Question: Why does the on-top amplitude enter the CCD tail once, but the basis-set error twice?

I am studying coupled-cluster doubles (CCD) in a plane-wave basis for 14 electrons in a periodic cube at rₛ = 2, as a model of the conduction electrons in a doped semiconductor. The claim I want to understand is that the bare Coulomb term and the particle-particle ladder determine the amplitudes at large momentum transfer q. The tail of the transition structure factor should then be the second-order (MP2) tail times an "on-top amplitude" A, and the pair energy missing from a finite basis should be the MP2 one times A².

But the energy is linear in the amplitudes. Where does the second A come from? Is there a version small enough to solve by hand, and does the square hold for CCD itself?

Answer

One factor A sits in the large-q amplitudes that a bigger basis adds. The other comes from the change they cause in the small-q amplitudes that were already there. Two amplitudes, one of each kind, show both factors in closed form. The single factor in the tail carries over to CCD. The square belongs to the linear ladder equation, and section 6 shows how the quadratic terms change it for a single isolated pair.

1. Conventions

Take one isotropic parabolic band with an assumed mass of 0.1 electron masses and an assumed relative permittivity of 10, with the donors smeared into a uniform background. Lengths are measured in the effective Bohr radius, 5.29 nm, and energies in the effective hartree, 27.2 meV. The Hamiltonian is then that of the electron gas in atomic units, and all numbers below belong to this model.

A sphere of radius rₛ holds one electron on average, so the density is 2.01 × 10¹⁷ cm⁻³. The cube has side L = (14·4π/3)^(1/3) rₛ = 7.770 and volume Ω = L³. Momenta are k₀n, with k₀ = 2π/L and n a vector of integers. The electrons doubly occupy seven orbitals: n = 0 and the six vectors with n² = 1. The Coulomb matrix element for a transfer q is

v(q) = 4π/(Ωq²), with v(0) = 0.

The amplitude tᵢⱼ(q) moves a spin-up electron from kᵢ to kᵢ + q and a spin-down electron from kⱼ to kⱼ − q. It is zero unless both final states are empty. The pair function is the product of the two occupied plane waves times

ψᵢⱼ(r) = 1 + Σ tᵢⱼ(q) exp(iq·r),

where r is the separation of the electrons and the sum runs over q. Its value at r = 0 is the on-top amplitude. That and the pair energy are

Aᵢⱼ = 1 + Σ tᵢⱼ(q),   Eᵢⱼ = Σ v(q) tᵢⱼ(q).

I define the transition structure factor as the coefficient of v(q) in the correlation energy. For an opposite-spin pair it is tᵢⱼ(q) itself.

Keeping the bare term and the particle-particle ladder, with kinetic energies as orbital energies, gives the linear ladder equation

Δᵢⱼ(q) tᵢⱼ(q) + v(q) + Σ v(q − q′) tᵢⱼ(q′) = 0,   (1)

with Δᵢⱼ(q) = q² + q·(kᵢ − kⱼ) and the sum over q′. Dropping the sum gives t = −v/Δ, which I label MP2. Hartree–Fock orbital energies add a bounded exchange term to Δ, so they give the same leading tail, −4π/(Ωq⁴).

2. A model with two amplitudes

Take the pair with kᵢ = kⱼ = 0 and let it scatter into two shells:

Inner shell: the 12 vectors of type n = (1, 1, 0), which are the lowest empty states.
Outer shell: the 6 vectors of type n = (N, 0, 0), with an integer N ≥ 2 that we can send to infinity.

Cubic symmetry makes the amplitudes within a shell equal. Call them t (inner) and τ (outer). After dividing (1) by k₀², the kinetic term is n² and the interaction for a transfer k₀n is λ/n², with

λ = 4π/(Ωk₀⁴) = L/(4π³) = 0.06265.

The ladder needs three sums of inverse squared distances.

An inner vector sees the other eleven at squared distances 2, 4, 6 and 8, with multiplicities 4, 2, 4 and 1. The sum is 4/2 + 2/4 + 4/6 + 1/8 = 79/24.

An outer vector sees four of its partners at squared distance 2N² and one at 4N². The sum is 9/(4N²).

An outer vector sees the inner shell in three groups of four, which gives

c = 4/(N² − 2N + 2) + 4/(N² + 2) + 4/(N² + 2N + 2) = 12/N² + 8/N⁴ + O(N⁻⁶).

Counting the same links from the other end, an inner vector sees the outer shell with the sum 6c/12 = c/2. The 18 equations therefore reduce to two:

a t + (λc/2) τ = −λ/2,   a = 2 + 79λ/24,   (2)

λc t + b τ = −λ/N²,   b = N² + 9λ/(4N²).   (3)

The pair energy is

E = λk₀² (12t/2 + 6τ/N²) = 6λk₀² (t + τ/N²).   (4)

3. Solution in closed form

Without the outer shell, (2) gives the small-basis amplitude and its on-top value:

t₀ = −λ/(2a),   A = 1 + 12t₀ = (48 − 65λ)/(48 + 79λ).

The small-basis energy is E₀ = 6λk₀² t₀. With the outer shell present, (2) can be written

t = t₀ (1 + cτ).   (5)

Insert this in (3) and define

A(N) = 1 + N²c t₀,   D(N) = (b + λc²t₀)/N².

The outer amplitude becomes

τ = τ_MP2 A(N)/D(N),   τ_MP2 = −λ/N⁴.   (6)

That is the first factor. For the second, subtract E₀ from (4) and use (5):

δE = E − E₀ = 6λk₀² (τ/N² + c t₀ τ) = (6λk₀² τ/N²) A(N).

The first term in the bracket is the direct energy of the new amplitudes. The second is the relaxation of the inner shell, and it equals the direct term times A(N) − 1. In MP2 the shells are uncoupled, and the outer one adds δE_MP2 = −6λ²k₀²/N⁶. Hence

δE = δE_MP2 A(N)²/D(N).   (7)

Equations (6) and (7) solve the model at every N ≥ 2 with no expansion. The series for c gives

A(N) = A + 8t₀/N² + O(N⁻⁴),   D(N) = 1 + 9λ/(4N⁴) + O(N⁻⁶),

so that, as N → ∞,

τ/τ_MP2 → A,   δE/δE_MP2 → A + A(A − 1) = A².

The on-top value appears because N²c → 12. A distant momentum couples to the reference and to each inner plane wave with the same matrix element λ/N², so it responds to the plain sum of their coefficients, 1 + 12t₀. The same matrix elements carry its effect back to the inner shell, which supplies that sum a second time.

4. Numbers

At rₛ = 2 the inner shell has t₀ = −0.01420 and E₀ = −0.0950 meV, with A = 0.8296 and A² = 0.6883. The table gives the parts of δE in units of δE_MP2. The direct part equals τ/τ_MP2, so that column is also the ratio of the structure factors.

N     direct     relaxation     total
2     0.8203     -0.1429        0.6774
3     0.8200     -0.1466        0.6734
5     0.8253     -0.1440        0.6813
10    0.8285     -0.1421        0.6864
30    0.8295     -0.1414        0.6881
∞     0.8296     -0.1414        0.6883

For N = 3, for example, MP2 gives an increment of −5.75 × 10⁻⁴ meV and the ladder gives −3.87 × 10⁻⁴ meV. In every row the relaxation opposes the direct part: τ is negative, so by (5) the inner amplitude shrinks and gives back some of its energy.

Equations (6) and (7) put one factor A(N) in the outer amplitude and two in the energy increment, and the plot shows both as ratios to MP2 at rₛ = 2, with N treated as continuous. At large N the amplitude ratio rises to A = 0.8296 and the energy ratio to A² = 0.6883, and each is already close to its limit at N = 2. The gap between the two curves is the relaxation of the inner shell, which does not close as the outer shell moves away.

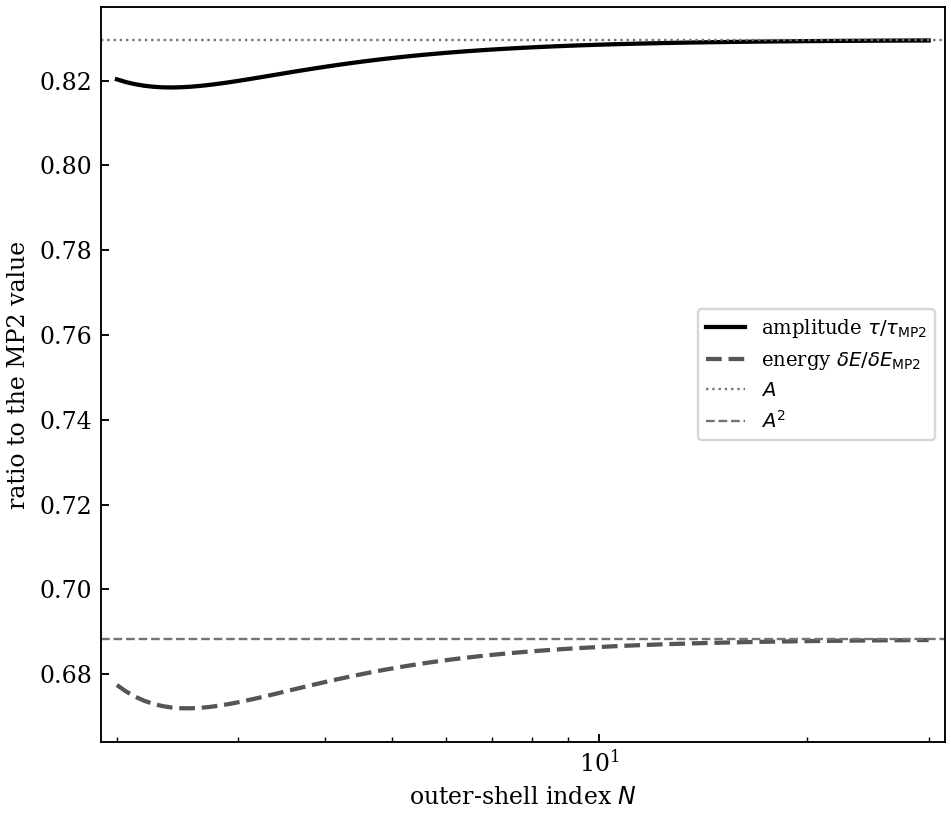

Suppose you correct E₀ by adding the energy of the true structure-factor tail while leaving the inner amplitude frozen. At large N your correction is too large by the factor 1/A = 1.21. Adding the unscaled MP2 increment overshoots by 1/A² = 1.45.

5. The general statement

Now allow all pairs, all plane waves and all CCD terms, in the same finite cell. The premise is a solution whose amplitudes obey |tᵢⱼ(q)| ≤ C/q⁴ for some constant C.

The bare term v(q) is of order q⁻². Split the ladder sum at q′ = q/2. Below that point v(q − q′) differs from v(q) by O(q′/q³), and summing this against C/q′⁴ in three dimensions gives O(q⁻³ ln q). The region above it contributes O(q⁻³), both to the ladder sum and to v(q) Σ tᵢⱼ(q′). Thus

v(q) + Σ v(q − q′) tᵢⱼ(q′) = v(q) Aᵢⱼ + O(q⁻³ ln q).   (8)

Each remaining term (hole-hole ladder, rings, crossed rings, quadratic terms) contains an amplitude that carries one or both of the final momenta kᵢ + q and kⱼ − q. The holes of that amplitude are among the seven occupied orbitals, so by momentum conservation its transfer has magnitude q + O(1), and it is O(q⁻⁴). It is multiplied by finite sums over occupied orbitals or by convergent sums of the type Σ v t, which stay bounded. These terms therefore fall off faster than (8). Dividing by Δ = q² + O(q) leaves

tᵢⱼ(q) = −(4π/(Ωq⁴)) [Aᵢⱼ + O((ln q)/q)].   (9)

This is the large-N limit of (6), with the sum over all shells in place of 12t₀. The function r has the Fourier transform −8π/q⁴, so the tail (9) corresponds to a term Aᵢⱼ r/2 in ψᵢⱼ, which is Kato's cusp.

With parallel spins included, the closed-shell structure factor is

S(q) = Σᵢⱼ [2tᵢⱼ(q) − tᵢⱼ(kⱼ − kᵢ − q)] → −(4π/(Ωq⁴)) Σᵢⱼ Aᵢⱼ,

where i and j each run over the seven orbitals. Both amplitudes in the bracket have the same leading tail. Their difference, which is the parallel-spin part, cancels at this order, and each opposite-spin pair contributes its MP2 tail times its own Aᵢⱼ.

For the energy, return to the linear equation (1) for one pair and keep the transfers up to a cutoff Q. Let M be the matrix of (1) within the kept set, taken to be invertible, and let W be the block of v(q − q′) that connects kept and omitted transfers. The truncated solution t⁰ and the complete solution, with parts t_in and t_out, satisfy

M t⁰ = −v_in,   M t_in + W t_out = −v_in.

Subtraction gives t_in − t⁰ = −M⁻¹W t_out, the analogue of (5). Since M is symmetric, the relaxation energy is v_inᵀ(t_in − t⁰) = t⁰ᵀW t_out. Adding the direct energy gives

δE = Σ [v(q) + Σ v(q − q′) t⁰(q′)] t(q),   (10)

with the outer sum over q > Q and the inner one over q′ ≤ Q. In the model the bracket is v(q) A(N).

Suppose that t⁰ obeys the bound C/q⁴ with C independent of Q, and tends to the complete solution as Q grows. By the argument for (8) the bracket tends to v(q) Aᵢⱼ, and by (9) the amplitude t(q) supplies another Aᵢⱼ. Replacing the sum at large Q by Ω/(2π)³ times an integral,

δE_MP2 → −(Ω/(2π²)) (4π/Ω)² ∫ dq/q⁴ = −8/(3ΩQ³),

δE → −8Aᵢⱼ²/(3ΩQ³),

where the integral runs from Q to infinity. For an opposite-spin pair the ladder keeps the Q⁻³ law of MP2 and multiplies its coefficient by Aᵢⱼ², as in (7).

6. What the quadratic terms do to the square for a single pair

Equation (10) used linearity, which (9) did not need. To see the difference, go back to the two-shell model and restore the quadratic CCD terms of its one pair. The same two holes cannot be made twice, so the square of the cluster operator vanishes. The quadratic terms then add up to −E t(q) on the left of (1).

With ε = E/k₀², this replaces a by a − ε and b by b − ε. Equations (2) to (4) become the eigenvalue problem, with eigenvector (1, √12 t, √6 τ), of the symmetric matrix with rows

( 0,  √3 λ,  √6 λ/N² )
( √3 λ,  a,  λc/√2 )
( √6 λ/N²,  λc/√2,  b ).

Without the outer shell, the lower root and its amplitude are

ε₁ = [a − √(a² + 12λ²)]/2,   t₁ = ε₁/(6λ),   A₁ = 1 + 12t₁.

At large N the third state lies at b ≈ N² and its couplings fall as N⁻², so second-order perturbation theory gives the leading shift. The unperturbed vector has squared norm 1 + 12t₁², and

δε ≈ −6λ² (1/N² + c t₁)² / [(1 + 12t₁²)(b − ε₁)].

Taking τ from the third row and letting N → ∞,

τ/τ_MP2 → A₁,   δE/δE_MP2 → A₁²/(1 + 12t₁²).   (11)

By the Slater–Condon rules, the exchange and ring terms of this pair that the model omits are diagonal. They shift a and b by bounded amounts, which changes t₁ but leaves the form of (11) intact.

In the model A₁ = 0.8300 and A₁² = 0.6889, while the energy ratio tends to 0.6873. For this single isolated pair with its quadratic terms, in the limit N → ∞, the tail is still the MP2 tail times the on-top amplitude, but the energy error is the MP2 one times its square divided by the squared norm of the pair state, here 1.0024.